\section{Optimal neighbourhood size for just-in-time local models}

A just-in-time model predicts a process response at a requested context by fitting a low-order model to the historical runs near that context. The neighbourhood radius sets a balance: a large radius brings in curvature of the process map, a small radius leaves few runs to average the noise. This appendix derives the radius and the number of neighbours that minimise the leading mean-square error of a local linear fit, together with their dependence on the number $N$ of historical runs and the number $p$ of context variables.

\subsection{Premises and notation}

Each context variable is measured from a fixed origin and divided by a fixed scale, so that a context is a dimensionless vector in $p$ dimensions. The scales do not change with $N$. Run $i$ has context $X_i$ and response
\begin{equation}
Y_i=m(X_i)+\varepsilon_i ,\qquad i=1,\dots,N .
\label{eq:model}
\end{equation}
The query point is $x$, and the quantity to be estimated is $m(x)$. The premises are as follows.

\begin{enumerate}
\item The contexts $X_i$ are independent draws from a density $f$. The query point is interior: $f$ is defined and continuous in a ball around $x$, and $f(x)>0$.
\item Given all contexts, the errors $\varepsilon_i$ have mean zero, common variance $\sigma^2>0$ and no mutual correlation.
\item The map $m$ has continuous second derivatives in a ball around $x$. Its gradient at $x$ is $g$, its matrix of second derivatives at $x$ is $H$, and $\tau=\mathrm{tr}\,H$ is nonzero.
\item The kernel $K(u)$ is bounded, nonnegative, dependent on $|u|$ alone, zero for $|u|>1$, and normalised to $\int K(u)\,du=1$.
\item The bandwidth $h$ is a deterministic function of $N$ with $h\to0$ and $Nh^p\to\infty$ as $N\to\infty$.
\end{enumerate}

Integrals over $u$ extend over the unit ball. Two kernel constants enter the result:
\begin{equation}
\mu=\int u_1^2K(u)\,du ,\qquad \kappa=\int K(u)^2\,du .
\label{eq:constants}
\end{equation}
The symbol $o_P(1)$ denotes a quantity that tends to zero in probability. Bias, variance and mean-square error are conditional on the set $\mathcal X$ of all historical contexts; they describe the error over repetitions of the process noise.

\subsection{The local linear estimate}

Put $U_i=(X_i-x)/h$ and let $Z_i=(1,U_i^T)^T$, a column with $p+1$ entries. The local model has an intercept $a$ and a slope vector $b$, chosen to minimise
\begin{equation}
\sum_{i=1}^N K(U_i)\left(Y_i-a-b^TU_i\right)^2 .
\label{eq:objective}
\end{equation}
At $X_i=x$ the fitted function equals $a$, so the fitted intercept is the estimate $\hat m(x)$. Setting the derivatives with respect to $a$ and $b$ to zero gives the normal equations
\begin{equation}
S\left(\begin{array}{c}a\\ b\end{array}\right)
=\frac1{Nh^p}\sum_{i=1}^N K(U_i)Z_iY_i ,\qquad
S=\frac1{Nh^p}\sum_{i=1}^N K(U_i)Z_iZ_i^T .
\label{eq:normal}
\end{equation}
The common factor $1/(Nh^p)$ cancels from the solution and is kept because it gives $S$ a finite limit. With $e_1=(1,0,\dots,0)^T$ and $S$ invertible,
\begin{equation}
\hat m(x)=\sum_{i=1}^N\ell_iY_i ,\qquad
\ell_i=\frac1{Nh^p}\,e_1^TS^{-1}Z_iK(U_i) .
\label{eq:weights}
\end{equation}
The weights $\ell_i$ depend on the contexts and not on the responses. They satisfy
\begin{equation}
\sum_{i=1}^N\ell_iZ_i^T=e_1^TS^{-1}S=e_1^T ,
\label{eq:repro}
\end{equation}
which means $\sum_i\ell_i=1$ and $\sum_i\ell_iU_i=0$. A linear map is therefore reproduced without bias, whatever the arrangement of the contexts.

\subsection{Limits of the local averages}

Let $G(u)$ be a bounded function that is zero outside the unit ball. Then
\begin{equation}
\frac1{Nh^p}\sum_{i=1}^N G(U_i)=f(x)\int G(u)\,du+o_P(1) .
\label{eq:lln}
\end{equation}
To prove this, substitute $z=x+hu$, $dz=h^p\,du$, in the expectation of the left side:
\begin{equation}
\frac1{h^p}\int G\!\left(\frac{z-x}{h}\right)f(z)\,dz
=\int G(u)f(x+hu)\,du .
\label{eq:mean}
\end{equation}
Its difference from $f(x)\int G\,du$ is at most $\int|G|\,du$ times the largest value of $|f(x+hu)-f(x)|$ for $|u|\le1$. That largest value tends to zero because $f$ is continuous at $x$. Since the contexts are independent, the variance of the left side of (\ref{eq:lln}) is at most
\begin{equation}
\frac1{Nh^{2p}}\,\mathrm E\left[G(U_1)^2\right]
=\frac1{Nh^p}\int G(u)^2f(x+hu)\,du .
\label{eq:varbound}
\end{equation}
The last integral is bounded for small $h$, and $Nh^p\to\infty$, so the variance tends to zero. Chebyshev's inequality then gives (\ref{eq:lln}).

The entries of $S$ are local averages with $G=K$, $G=Ku_j$ and $G=Ku_ju_k$. Since $K$ depends on $|u|$ alone, reversing the sign of $u_j$ shows that $\int Ku_j\,du=0$ and that $\int Ku_ju_k\,du=0$ for $j\ne k$. Exchanging coordinates shows that $\int Ku_j^2\,du=\mu$ for every $j$. Hence
\begin{equation}
S=f(x)\left(\begin{array}{cc}1&0\\0&\mu I_p\end{array}\right)+o_P(1) ,
\label{eq:Slimit}
\end{equation}
where $I_p$ is the identity matrix. The limit has determinant $f(x)^{p+1}\mu^p>0$, so $S$ is invertible with probability tending to one. On the complementary event set $\hat m(x)=0$; this convention does not affect limits in probability. Continuity of matrix inversion gives
\begin{equation}
e_1^TS^{-1}=\frac1{f(x)}\,e_1^T+o_P(1) .
\label{eq:rowlimit}
\end{equation}

\subsection{Bias}

Taylor's theorem for $|u|\le1$ reads
\begin{equation}
m(x+hu)=m(x)+h\,g^Tu+\frac{h^2}{2}u^THu+h^2\rho_h(u) .
\label{eq:taylor}
\end{equation}
In the Lagrange form of the remainder, the second derivatives are taken at a point between $x$ and $x+hu$. Thus $|\rho_h(u)|$ is at most half the largest norm of the change in the second-derivative matrix over the ball of radius $h$. By continuity this bound, called $\omega_h$, tends to zero.

The errors have conditional mean zero, so $\mathrm E[\hat m(x)|\mathcal X]=\sum_i\ell_im(X_i)$. Insert (\ref{eq:taylor}) with $u=U_i$. By (\ref{eq:repro}) the constant term contributes $m(x)$ and the gradient term contributes zero. The conditional bias is therefore
\begin{equation}
b_h=h^2\sum_{i=1}^N\ell_i\left[\frac12U_i^THU_i+\rho_h(U_i)\right] .
\label{eq:biasexact}
\end{equation}
For the quadratic term, (\ref{eq:lln}) gives
\begin{equation}
\frac1{Nh^p}\sum_{i=1}^NK(U_i)Z_i\,\frac12U_i^THU_i
=f(x)\,\frac{\mu\tau}{2}\,e_1+o_P(1) .
\label{eq:quadratic}
\end{equation}
The first entry follows from $\int K\,u^THu\,du=\sum_{j,k}H_{jk}\int Ku_ju_k\,du=\mu\tau$. The other entries vanish in the limit because their integrands are odd under $u\to-u$. For the remainder, $|Z_i|\le\sqrt2$ inside the unit ball, so
\begin{equation}
\left|\frac1{Nh^p}\sum_{i=1}^NK(U_i)Z_i\rho_h(U_i)\right|
\le\sqrt2\,\omega_h\,\frac1{Nh^p}\sum_{i=1}^NK(U_i)=o_P(1) .
\label{eq:remainder}
\end{equation}
Multiplication by (\ref{eq:rowlimit}) yields
\begin{equation}
b_h=\frac{\mu\tau}{2}\,h^2\left[1+o_P(1)\right] .
\label{eq:bias}
\end{equation}
The relative form of the error is permitted because $\tau\ne0$. The density cancels from the leading bias, and its slope does not enter. The squared bias is of order $h^4$.

\subsection{Variance}

By the second premise, the conditional variance of $\hat m(x)$ is
\begin{equation}
v_h=\sigma^2\sum_{i=1}^N\ell_i^2
=\frac{\sigma^2}{Nh^p}\,e_1^TS^{-1}TS^{-1}e_1 ,\qquad
T=\frac1{Nh^p}\sum_{i=1}^NK(U_i)^2Z_iZ_i^T .
\label{eq:varexact}
\end{equation}
The first diagonal entry of $T$ tends to $f(x)\kappa$ by (\ref{eq:lln}), and the other entries have finite limits. In (\ref{eq:rowlimit}) the limiting row selects the first diagonal entry, so that
\begin{equation}
v_h=\frac{\sigma^2\kappa}{f(x)}\,\frac1{Nh^p}\left[1+o_P(1)\right] .
\label{eq:variance}
\end{equation}

\subsection{The optimal bandwidth}

The conditional mean-square error is $b_h^2+v_h$. Define
\begin{equation}
A=\frac{\mu^2\tau^2}{4} ,\qquad
V=\frac{\sigma^2\kappa}{f(x)} ,\qquad
M(h)=Ah^4+\frac{V}{Nh^p} .
\label{eq:M}
\end{equation}
Both terms of $M$ are positive, and each matches its counterpart with a relative error $o_P(1)$. The relative error of the sum is a weighted mean of these two relative errors, so
\begin{equation}
b_h^2+v_h=M(h)\left[1+o_P(1)\right] .
\label{eq:mse}
\end{equation}
The derivative of the leading expression is
\begin{equation}
M'(h)=4Ah^3-\frac{pV}{Nh^{p+1}}
=\frac{4A}{h^{p+1}}\left(h^{p+4}-\frac{pV}{4AN}\right) .
\label{eq:derivative}
\end{equation}
It is negative below one positive value of $h$ and positive above it. That value is the global minimiser:
\begin{equation}
h_*=\left(\frac{pV}{4AN}\right)^{1/(p+4)}\propto N^{-1/(p+4)} .
\label{eq:hstar}
\end{equation}
At the minimum, $M'(h_*)=0$ gives $V/(Nh_*^p)=4Ah_*^4/p$. The squared bias is thus $p/4$ times the variance, and
\begin{equation}
M(h_*)=\frac{p+4}{p}\,Ah_*^4\propto N^{-4/(p+4)} .
\label{eq:Mstar}
\end{equation}

It remains to show that minimising $M$ also minimises the mean-square error to leading order. The choice $h_*$ satisfies the fifth premise, since $h_*\to0$ and $Nh_*^p\propto N^{4/(p+4)}\to\infty$. Write any other admissible bandwidth as $h=ch_*$, where $c>0$ may depend on $N$. The relation between the two terms at $h_*$ gives
\begin{equation}
\frac{M(ch_*)}{M(h_*)}=\frac{p\,c^4+4c^{-p}}{p+4}=:r(c) .
\label{eq:ratio}
\end{equation}
Its derivative is $4p(c^3-c^{-p-1})/(p+4)$, negative for $c<1$ and positive for $c>1$. Hence $r(c)\ge r(1)=1$. By (\ref{eq:mse}), the ratio of the two mean-square errors is $r(c)[1+o_P(1)]$, so no admissible bandwidth improves on $h_*$ at leading order. Equality at leading order requires $r(c)\to1$, which forces $c\to1$.

\subsection{The optimal number of neighbours}

Let $v_p$ be the volume of the unit ball in $p$ dimensions. Equation (\ref{eq:lln}), with $G$ equal to one inside this ball, shows that the number of runs within distance $h$ of the query is $k[1+o_P(1)]$, where
\begin{equation}
k=Nf(x)v_ph^p .
\label{eq:k}
\end{equation}
At the optimal bandwidth $k_*\propto N^{4/(p+4)}$. The neighbourhood gains runs as the history grows, while its share of the history falls as $k_*/N\propto N^{-p/(p+4)}$.

The constants become explicit for equal weights inside the ball, $K=1/v_p$. Then $\kappa=1/v_p$. The radius $s=|u|$ has density $ps^{p-1}$ on the interval from 0 to 1, and the $p$ coordinates share the mean of $s^2$ equally, so
\begin{equation}
\mu=\frac1p\int_0^1s^2\,ps^{p-1}\,ds=\frac1{p+2} .
\label{eq:uniform}
\end{equation}
Substitution in (\ref{eq:M}) and (\ref{eq:hstar}) gives
\begin{equation}
h_*=\left[\frac{p(p+2)^2\sigma^2}{Nf(x)v_p\tau^2}\right]^{1/(p+4)} ,
\label{eq:huniform}
\end{equation}
and (\ref{eq:k}) turns this into
\begin{equation}
k_*=\left[Nf(x)v_p\right]^{4/(p+4)}
\left[\frac{p(p+2)^2\sigma^2}{\tau^2}\right]^{p/(p+4)} .
\label{eq:kstar}
\end{equation}
The leading variance is now $V/(Nh^p)=\sigma^2/k$, the variance of a mean of $k$ readings. Adding the squared bias, which is $p/4$ times as large at the optimum, yields
\begin{equation}
M(h_*)=\left(1+\frac p4\right)\frac{\sigma^2}{k_*} .
\label{eq:Mk}
\end{equation}
Noise and curvature act in opposite directions: a larger $\sigma$ raises $k_*$, and a larger $|\tau|$ lowers it.

\subsection{Illustration: etch bias from open area and resist thickness}

Define etch bias as the etched line width minus the resist line width, in nanometres. In a model process it depends on $p=2$ context variables, the open area and the resist thickness. The history holds $N=$ 2000 runs. Their open areas are uniformly distributed over 40\% $\pm$ 20\%, and their resist thicknesses, independently, over 400 nm $\pm$ 100 nm. The query lies at the centre of both ranges.

Measure each variable from its centre and divide it by its half-range. The contexts then fill a square of side 2 uniformly, so $f(x)=1/4$, and the unit disk has $v_2=\pi$. The map is taken to be quadratic. Its second derivatives in the scaled variables are assumed to be $H_{11}=$ 3 nm for open area and $H_{22}=$ 2 nm for resist thickness, which gives $\tau=$ 5 nm. The noise standard deviation is assumed to be $\sigma=$ 1 nm. The slopes and the mixed second derivative are not needed, because they do not enter (\ref{eq:bias}).

With equal weights, (\ref{eq:huniform}) and (\ref{eq:kstar}) become
\begin{equation}
h_*=\left(\frac{32\,\sigma^2}{\pi Nf(x)\tau^2}\right)^{1/6} ,\qquad
k_*=\pi Nf(x)h_*^2 .
\label{eq:example}
\end{equation}
The leading-order results for this model are:

\begin{center}
\begin{tabular}{ll}
Scaled radius $h_*$ & 0.306\\
Semi-axis in open area & 6.11\% (absolute)\\
Semi-axis in resist thickness & 30.6 nm\\
Number of neighbours $k_*$ & 147\\
Bias $\tau h_*^2/8$ & 0.0584 nm\\
Standard deviation $\sigma/\sqrt{k_*}$ & 0.0826 nm\\
Root-mean-square error $\sqrt{M(h_*)}$ & 0.101 nm
\end{tabular}
\end{center}

Since $h_*<1$, the neighbourhood lies inside the square, as the interior premise requires. In the original variables it is an ellipse with the two semi-axes listed.

The cost of a wrong radius follows from (\ref{eq:ratio}) with $p=2$. Doubling the radius multiplies the leading mean-square error by 5.50, and halving it multiplies that error by 2.69. At twice the optimal radius the squared bias has grown by a factor of 16; at half the radius the variance has grown by a factor of 4.

The scaled radius $h$ is varied in the plot of the leading bias, standard deviation and root-mean-square error, with equal weights, $N=$ 2000 runs, $f(x)=1/4$, $\tau=$ 5 nm and $\sigma=$ 1 nm held fixed. The bias rises and the standard deviation falls as the neighbourhood grows. The root-mean-square error is smallest at $h_*=$ 0.306, where the bias is still below the standard deviation.

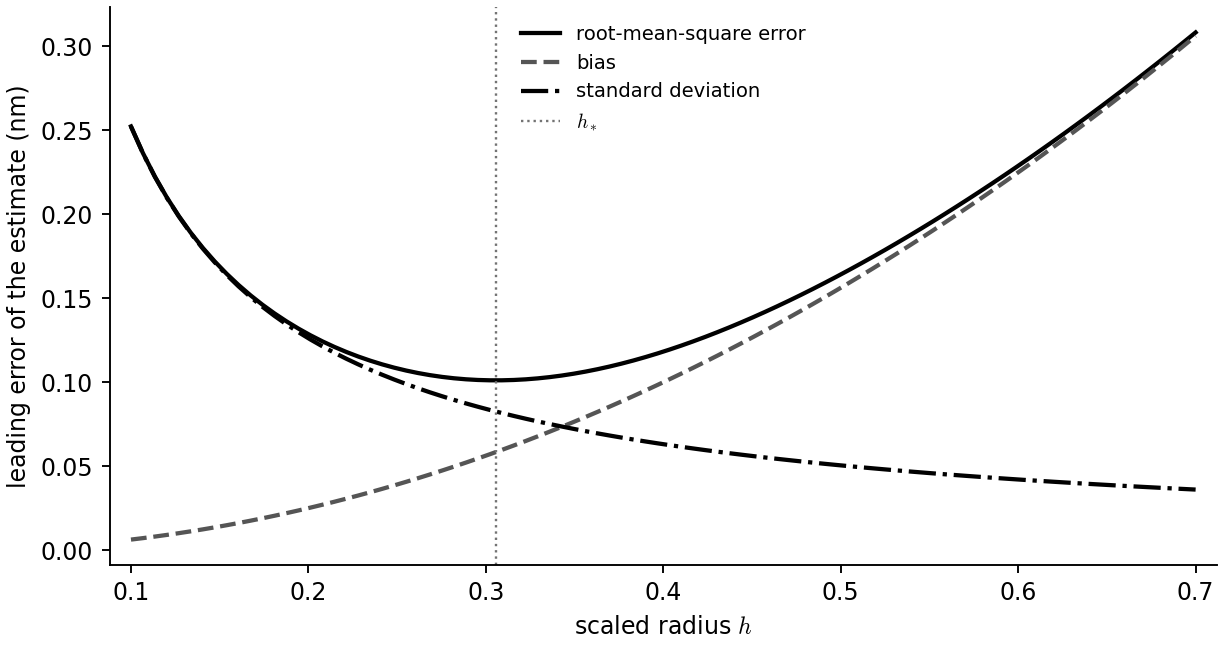

The error in estimating $m(x)$ is distinct from the error in predicting one new run. If the new run's noise has variance $\sigma^2$ and is uncorrelated with the historical noise, its leading mean-square prediction error is $\sigma^2+M(h_*)$. The corresponding root-mean-square value is 1.005 nm.

For two context variables the mean-square error scales as $N^{-2/3}$. Halving the root-mean-square error of the estimated map therefore takes eight times as many runs. The optimal radius then shrinks by a factor of $\sqrt2$, and the optimal number of neighbours rises by a factor of 4.